# How does leftover ligand content in ZrO₂ respond to a slower ALD cycle?

**Question.** I grow 10 nm of ZrO₂ at 520 K on a single-wafer tool with a 3 s cycle. The recipe is moving to a batch furnace with a 60 s cycle, at the same temperature and thickness. Some ligands get buried in the film and decompose while growth continues. Does the mean ligand concentration rise or fall, and by how much? In the furnace, what would then change if I doubled the thickness, or went to 540 K?

## Answer

It falls in all three cases. What matters is how far the buried ligands decompose before growth ends.

**Model.** Each newly buried layer contains ligands at concentration $C_0$. They decompose irreversibly at rate constant $k$, and the products escape at once. I take $C_0$ and the growth per cycle $g$ to be the same in both tools and at both temperatures, neglect any change of thickness through the loss, and evaluate the film at the moment growth stops. Averaged over a cycle of duration $t_c$, the growth speed is $v=g/t_c$.

### Reasoning first

A layer at depth $z$ below the final surface has been buried for a time $z/v$, so

$$C(z)=C_0e^{-kz/v}.$$

The film is richest at its top, where $C=C_0$ for any cycle time.

- **Slower cycle:** every layer below the top is older, so the mean falls.
- **Double thickness:** the upper half repeats the original profile. The lower half is the original film, aged by a further $h/v$. The mean therefore falls, but to no less than half.
- **Higher temperature:** with a positive activation energy, $k$ rises and the mean falls.

### Then the calculation

Averaging the profile over the thickness $h$ gives

$$\frac{\bar C}{C_0}=\frac1h\int_0^h e^{-kz/v}\,dz=\frac{1-e^{-x}}{x},\qquad x=\frac{kh}{v}=\frac{kht_c}{g}.$$

Cycle time, thickness and rate constant enter only through their product. Since $x\bar C/C_0=1-e^{-x}$ increases with $x$, raising $x$ by some factor lowers the mean by a smaller factor.

For numbers, I assume $g=$ 0.1 nm, $k=$ 5 × 10⁻⁴ s⁻¹ at 520 K, and an activation energy $E_a=$ 1.2 eV. Heating from $T_1=$ 520 K to $T_2=$ 540 K then multiplies $k$ by

$$\exp\left[\frac{E_a}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right]=2.70.$$

| Case | $x$ | $\bar C/C_0$ |
|---|---:|---:|
| Single-wafer tool | 0.150 | 0.929 |
| Batch furnace | 3 | 0.317 |
| Furnace, double thickness | 6 | 0.166 |
| Furnace, higher temperature | 8.09 | 0.124 |
| Furnace, double thickness, half the cycle time | 3 | 0.317 |

**Moving to the furnace** makes the cycle 20 times longer and lowers the mean by a factor of 2.93.

**Doubling the thickness** multiplies the mean by $(1+e^{-x})/2$, with $x$ taken before the change. In the furnace this is 0.525. The ligand amount per area, $\bar Ch$, still increases, because

$$\frac{d(\bar Ch)}{dh}=C_0e^{-kh/v}>0.$$

**Heating the furnace** multiplies the mean by 0.390. The same temperature step on the single-wafer tool gives 0.886, a weaker response.

The mean falls steadily as the cycle lengthens, and at every cycle time shown both the thicker film and the hotter film lie below the original one. The curves give $\bar C/C_0$ against $t_c$ for 10 nm at 520 K, for twice that thickness at the same temperature, and for 10 nm at 540 K, with $g$, $E_a$ and the value of $k$ at $T_1$ held as assumed above. Vertical lines mark the cycle times of the two tools.

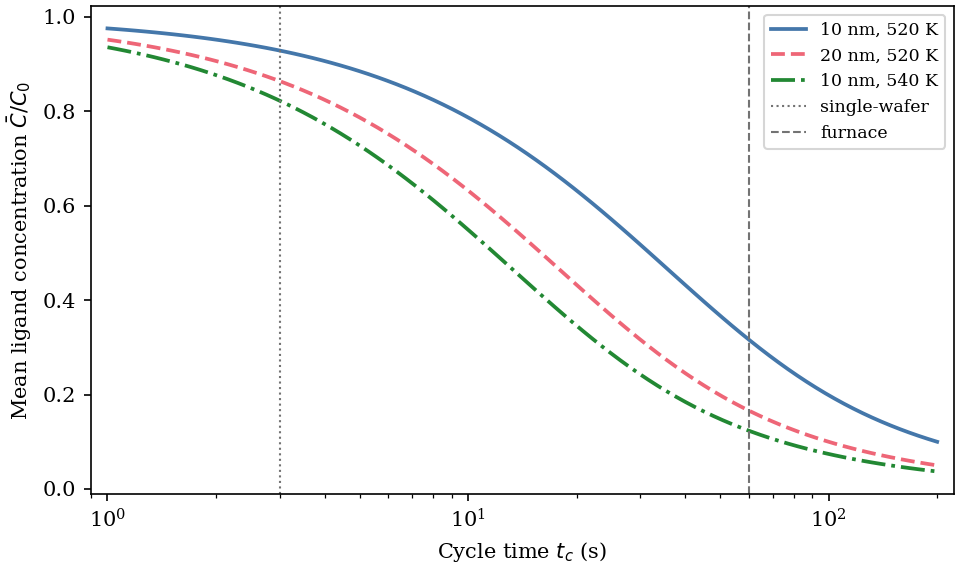

The last row is a useful check: doubling $h$ while halving $t_c$ leaves $x$, and hence the mean concentration, unchanged.